# Backscattering halo in the Auger signal of a small feature

## What I want to know

I put a focused electron beam on the centre of a thin disc of radius $a$ and record an Auger line of the disc's element. I then record the same line, with the same beam and analyser settings, from a film of the same material and thickness that covers the whole substrate. I want the ratio

$$F=\frac{\text{signal of the disc}}{\text{signal of the extended film}} .$$

The local composition is the same in both measurements. The ratio can still fall below one, because part of the film's signal is excited by electrons that leave the substrate at some distance from the beam. When those electrons emerge outside the disc, they find no atoms of the chosen element. I call the region in which they emerge the halo.

## Premises and conventions

1. The beam arrives along the surface normal. It delivers $J$ electrons per second, each of energy $E_p$. Its lateral density is a normalised Gaussian with standard deviation $s$ **per axis**. For any width $\sigma$ I write
$$G_\sigma(\mathbf x)=\frac{1}{2\pi\sigma^2}\exp\!\left(-\frac{|\mathbf x|^2}{2\sigma^2}\right),\qquad \int G_\sigma\,d^2x=1 .$$
The beam density is therefore $J\,G_s(\mathbf x)$.

2. The disc is treated as a sheet. A primary electron crosses it once, undeflected and without energy loss. A backscattered electron crosses it once on the way out, along a straight path and without energy loss, and I assign that crossing to the point where the electron leaves the substrate. Side walls neither receive nor emit electrons in this model.

3. Backscattering is set by the substrate. It is the same under the disc, beside the disc and under the extended film.

4. Core holes in the sheet are made by these two kinds of crossing alone.

5. The analyser accepts Auger electrons equally well from every lateral position, in a narrow cone at angle $\alpha$ to the surface normal.

6. The backscattered excitation caused by a beam of zero width is a Gaussian with standard deviation $w>0$ per axis, centred on the point of impact.

The backscattering factor $r$ has two conventions that differ by one. Here $r$ is the **total** excitation divided by the primary excitation, so that $r=1$ means no backscattered contribution. I take $r>1$.

## From electrons to core holes

Let the sheet have thickness $t$ and contain $n$ atoms of the chosen element per volume. Let $\sigma_i(E)$ be the cross-section for making the relevant core hole, with $\sigma_i=0$ below the ionisation threshold. A primary electron travels a path $dz$ through a layer of thickness $dz$, so it makes on average $n\,\sigma_i(E_p)\,dz$ core holes there.

A backscattered electron that leaves at angle $\theta$ to the normal travels the longer path $dz/\cos\theta$. It makes $n\,\sigma_i(E)\,dz/\cos\theta$ core holes in the same layer.

For one primary electron that lands at the origin, let $\eta(\mathbf u,E,\Omega)\,d^2u\,dE\,d\Omega$ be the mean number of electrons that leave the substrate at displacement $\mathbf u$, with energy $E$ and direction $\Omega$. Relative to the core holes made by the primary electron itself, the backscattered core holes per area are

$$B(\mathbf u)=\int dE\int d\Omega\;\frac{\sigma_i(E)}{\sigma_i(E_p)}\,\frac{\eta(\mathbf u,E,\Omega)}{\cos\theta}.$$

I take this integral to be finite. By the definition of $r$, its integral over the surface is the backscattered part of the excitation:

$$\int B(\mathbf u)\,d^2u=r-1 .$$

Premise 6 then reads

$$B(\mathbf u)=(r-1)\,G_w(\mathbf u).$$

The Gaussian premise thus concerns the emerging electrons weighted by cross-section and path length. It makes no statement about the unweighted current.

## The beam has a width too

The real beam lands at many points. An electron that lands at $\mathbf x'$ produces backscattered excitation at $\mathbf x$ with weight $B(\mathbf x-\mathbf x')$. I add the contributions of all landing points:

$$\int G_s(\mathbf x')\,B(\mathbf x-\mathbf x')\,d^2x'=(r-1)\int G_s(\mathbf x')\,G_w(\mathbf x-\mathbf x')\,d^2x' .$$

Both Gaussians factorise into an $x$ part and a $y$ part, so one axis is enough. Put $b^2=s^2+w^2$. Completing the square in $x'$ gives

$$\frac{x'^2}{s^2}+\frac{(x-x')^2}{w^2}=\frac{b^2}{s^2w^2}\left(x'-\frac{s^2}{b^2}x\right)^2+\frac{x^2}{b^2}.$$

To confirm this, I compare coefficients. The $x'^2$ terms agree because $1/s^2+1/w^2=b^2/(s^2w^2)$. The cross terms are both $-2xx'/w^2$. The $x^2$ terms on the right add to $s^2/(b^2w^2)+1/b^2=1/w^2$, as on the left.

The remaining Gaussian integral over $x'$ equals $\sqrt{2\pi}\,sw/b$. With the prefactor $1/(2\pi sw)$ of the two one-axis Gaussians, the result is

$$\frac{1}{2\pi sw}\,\frac{\sqrt{2\pi}\,sw}{b}\,e^{-x^2/(2b^2)}=\frac{1}{\sqrt{2\pi}\,b}\,e^{-x^2/(2b^2)} .$$

The $y$ axis gives the same form. The backscattered excitation is therefore $(r-1)G_b(\mathbf x)$ with

$$\boxed{\,b^2=s^2+w^2\,}$$

So $b$ is the width of the backscattered excitation as it stands on the sample, with the beam width included. I keep $w$ for the response to a beam of zero width. Since $w>0$, I have $b>s$.

## From core holes to signal

Let $\omega$ be the probability that a core hole yields the chosen Auger line, and $T$ the probability that such an electron starts into the accepted cone and is counted if it suffers no inelastic collision. An electron created at depth $z$ below the outer face of the sheet travels $z/\cos\alpha$ to the surface. With an inelastic mean free path $\lambda$, it escapes without loss with probability $\exp[-z/(\lambda\cos\alpha)]$.

The excitation does not depend on $z$ under premise 2. The depth integral is therefore a common factor:

$$K=n\,\sigma_i(E_p)\,\omega\,T\int_0^t e^{-z/(\lambda\cos\alpha)}dz
=n\,\sigma_i(E_p)\,\omega\,T\,\lambda\cos\alpha\left[1-e^{-t/(\lambda\cos\alpha)}\right].$$

A sheet that covers a region $D$ gives the count rate

$$A[D]=KJ\int_D\left[G_s(\mathbf x)+(r-1)G_b(\mathbf x)\right]d^2x .$$

For the extended film, $D$ is the whole plane. Each Gaussian integrates to one, and

$$A_{\text{film}}=KJ\,[1+(r-1)]=KJ\,r .$$

The factor $KJ$ cancels in the ratio. Thickness, mean free path, Auger yield and beam current therefore drop out of $F$.

## The disc integral

For a disc centred on the beam I use polar coordinates. The angular integral gives $2\pi$, and the element of area supplies the factor $\rho$ that makes the radial integral elementary:

$$P_\sigma(a)=\int_{|\mathbf x|<a}G_\sigma\,d^2x=\int_0^a\frac{\rho}{\sigma^2}\,e^{-\rho^2/(2\sigma^2)}d\rho
=\left[-e^{-\rho^2/(2\sigma^2)}\right]_0^a=1-e^{-a^2/(2\sigma^2)} .$$

I insert $\sigma=s$ for the primary part and $\sigma=b$ for the backscattered part, then divide by the film signal:

$$\boxed{\,F=\frac{1-e^{-a^2/(2s^2)}+(r-1)\left[1-e^{-a^2/(2b^2)}\right]}{r}\,}$$

This is the result I was after. It is a weighted mean of two enclosed fractions,

$$F=\frac1r\,P_s(a)+\frac{r-1}{r}\,P_b(a),$$

with weights that add to one. The missing part is often the handier form:

$$1-F=\frac{e^{-a^2/(2s^2)}+(r-1)\,e^{-a^2/(2b^2)}}{r}.$$

By additivity of the area integral, $1-F$ is also the signal of the extended film after a centred circular opening of radius $a$ has been cut into it, again relative to the intact film.

## Limits

**Large disc.** As $a\to\infty$ both exponentials vanish and $F\to1$.

**No backscattering.** At $r=1$ the ratio becomes $P_s(a)$, the fraction of the beam that hits the disc.

**Small disc.** For $a\to0$ I expand each exponential to first order in $a^2$:

$$F\to\frac{a^2}{2r}\left(\frac1{s^2}+\frac{r-1}{b^2}\right).$$

The signal is then proportional to the disc area, as it must be when the excitation density hardly varies across the disc.

**Sharp beam.** I hold $w$ fixed and let $s\to0$. Then $b\to w$ and

$$F\to F_0=1-\frac{r-1}{r}\,e^{-a^2/(2w^2)} .$$

Both exponentials in $1-F$ grow with $s$, the second through $b^2=s^2+w^2$. Hence $F$ falls as $s$ grows, and $F_0$ is an upper bound for every beam width. Better focusing cannot recover the part of the halo that lies outside the disc.

## How large must a feature be?

Suppose I accept a missing fraction $\varepsilon$. The derivative

$$\frac{\partial F}{\partial a}=\frac{a}{r}\left[\frac{e^{-a^2/(2s^2)}}{s^2}+\frac{(r-1)\,e^{-a^2/(2b^2)}}{b^2}\right]$$

is positive for $a>0$, so exactly one radius $a_\varepsilon$ satisfies $1-F=\varepsilon$ for $0<\varepsilon<1$. I can enclose it without solving the equation. Since $b>s$, the primary exponential is smaller than the backscattered one; it is also positive. Therefore

$$\frac{r-1}{r}\,e^{-a^2/(2b^2)}<1-F<e^{-a^2/(2b^2)} .$$

Setting $1-F=\varepsilon$ and taking logarithms gives, for $\varepsilon<(r-1)/r$,

$$b\sqrt{2\ln\frac{r-1}{r\varepsilon}}<a_\varepsilon<b\sqrt{2\ln\frac1\varepsilon}.$$

Both bounds scale with $b$.

## Moving the beam off the centre

The same premises tell me what happens when the beam axis is at a distance $d$ from the disc centre. A point of the disc at polar coordinates $(\rho,\varphi)$, with $\varphi$ measured from the direction of the beam axis, has squared distance $\rho^2+d^2-2\rho d\cos\varphi$ from that axis. With

$$\int_0^{2\pi}e^{q\cos\varphi}d\varphi=2\pi I_0(q),$$

where $I_0$ is the modified Bessel function, the enclosed fraction becomes

$$P_\sigma(a,d)=\int_0^a\frac{\rho}{\sigma^2}\,\exp\!\left(-\frac{\rho^2+d^2}{2\sigma^2}\right)I_0\!\left(\frac{\rho d}{\sigma^2}\right)d\rho .$$

The ratio is again the weighted mean,

$$F(d)=\frac{P_s(a,d)+(r-1)P_b(a,d)}{r}.$$

At $d=0$, $I_0(0)=1$ and the earlier result returns.

To see how $F(d)$ varies, I shift the beam slightly. The change of the integral over the fixed disc can be written as a boundary integral by the divergence theorem:

$$\frac{\partial P_\sigma}{\partial d}=-\int_0^{2\pi}G_\sigma\big|_{\rho=a}\cos\varphi\;a\,d\varphi
=-\frac{a}{\sigma^2}\exp\!\left(-\frac{a^2+d^2}{2\sigma^2}\right)I_1\!\left(\frac{ad}{\sigma^2}\right).$$

Here I used $\int_0^{2\pi}e^{q\cos\varphi}\cos\varphi\,d\varphi=2\pi I_1(q)$. Since $I_1(q)>0$ for $q>0$, every displacement lowers the signal. The centred value is the maximum of the map.

One more property follows by exchanging the order of integration. I integrate the map over all beam positions $\mathbf c$:

$$\int F\,d^2c=\frac1r\int_D d^2x\int\left[G_s(\mathbf x-\mathbf c)+(r-1)G_b(\mathbf x-\mathbf c)\right]d^2c=\pi a^2 .$$

The halo leaves the integral of $F$ over the map unchanged. A fraction $(r-1)/r$ of that integral comes from backscattered electrons. If the map extends far enough to contain the halo, its integral returns the area of the disc without knowledge of $r$, $s$ or $b$.

## Sensitivity to the halo parameters

Before I put in numbers, I want to know how errors in $r$ and $w$ enter. Differentiating $1-F$ at fixed $a$ and $s$ gives

$$r\frac{\partial F}{\partial r}=-\frac{e^{-a^2/(2b^2)}-e^{-a^2/(2s^2)}}{r},$$

$$w\frac{\partial F}{\partial w}=-\frac{r-1}{r}\,\frac{a^2w^2}{b^4}\,e^{-a^2/(2b^2)} .$$

For the second line I used $\partial b/\partial w=w/b$. Both expressions are negative, the first because $b>s$. A stronger halo and a wider halo each lower the ratio $F$ of the centred disc. To first order, a relative change $\delta$ in either parameter changes $F$ by $\delta$ times the corresponding expression.

## Numerical illustration: aluminium island on tungsten

I take a thin circular aluminium island of diameter 100 nm on tungsten, with a beam energy of 5 keV. The radius is $a$ = 50 nm. The model needs three further parameters, all assumed: a beam width $s$ = 10 nm, a point-response width $w$ = 40 nm, and a backscattering factor $r$ = 1.7. The beam energy enters through $r$ and $w$, which I hold at these values. The results below belong to this model island.

The width of the backscattered excitation is

$$b=\sqrt{s^2+w^2},$$

which gives $b$ = 41.2 nm. The enclosed fraction of the backscattered excitation is $P_b$ = 0.521. For the primary beam, the fraction outside the island is 3.73 × 10⁻⁶.

I divide the extended-film signal into four shares:

| Excitation | Expression | Share of film signal |
|---|---|---|
| primary, on the island | $P_s/r$ | 0.588 |
| backscattered, on the island | $(r-1)P_b/r$ | 0.214 |
| primary, outside | $(1-P_s)/r$ | 2.19 × 10⁻⁶ |
| backscattered, outside | $(r-1)(1-P_b)/r$ | 0.197 |

The first two rows add to the signal of the island:

$$F=\frac{P_s+(r-1)P_b}{r},$$

with the value **$F$ = 0.803**. The island has the same local aluminium content as the film, yet a fraction 0.197 of the film signal is missing. To compare the island with the film standard, I multiply its measured signal by $1/F$ = 1.25.

A beam of zero width would give $F_0$ = 0.811. Sharpening the beam from its assumed width can therefore raise $F$ by at most 0.00887.

For a missing fraction $\varepsilon$ = 0.05, solving $1-F=\varepsilon$ gives a radius of 84.7 nm, or a diameter of 169 nm. The lower bound derived above is 84.7 nm, and the upper bound is 101 nm. The solution coincides with the lower bound to the printed figures, since the primary beam then lies almost wholly on the island.

The ratio $F$ rises steeply while the island is still taking in the primary beam, then creeps towards one as the island takes in the halo. The plot shows $F$ and the enclosed fractions $P_s$ and $P_b$ against the island diameter, with $s$ = 10 nm, $w$ = 40 nm and $r$ = 1.7 held fixed. At the diameter of the model island, $P_s$ has practically reached one, and the shortfall in $F$ comes from $P_b$.

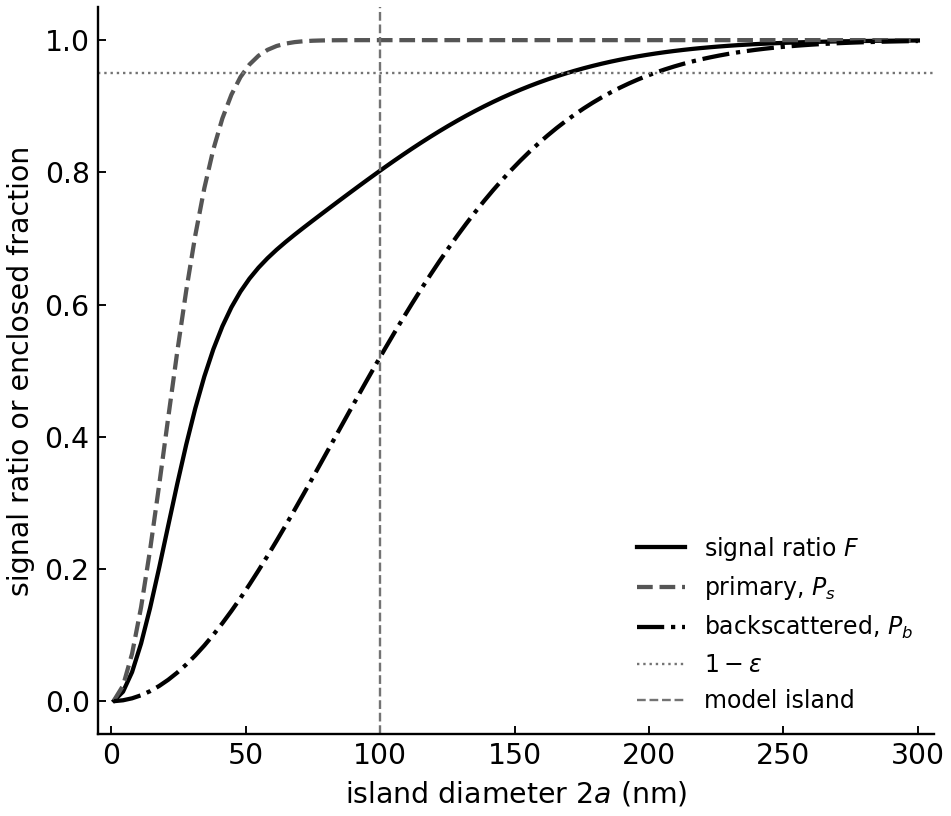

Next I move the beam axis to $d$ = 100 nm from the island centre, which is 50 nm beyond the edge. The ratio is now $F(d)$ = 0.0264. The primary contribution to this value is less than a thousandth of the backscattered one. The aluminium signal recorded there is the halo, although the beam axis points at bare tungsten.

Finally, the sensitivities at the centre are $r\,\partial F/\partial r$ = −0.282 and $w\,\partial F/\partial w$ = −0.273. These two numbers carry relative errors of the assumed halo parameters into the correction for the island.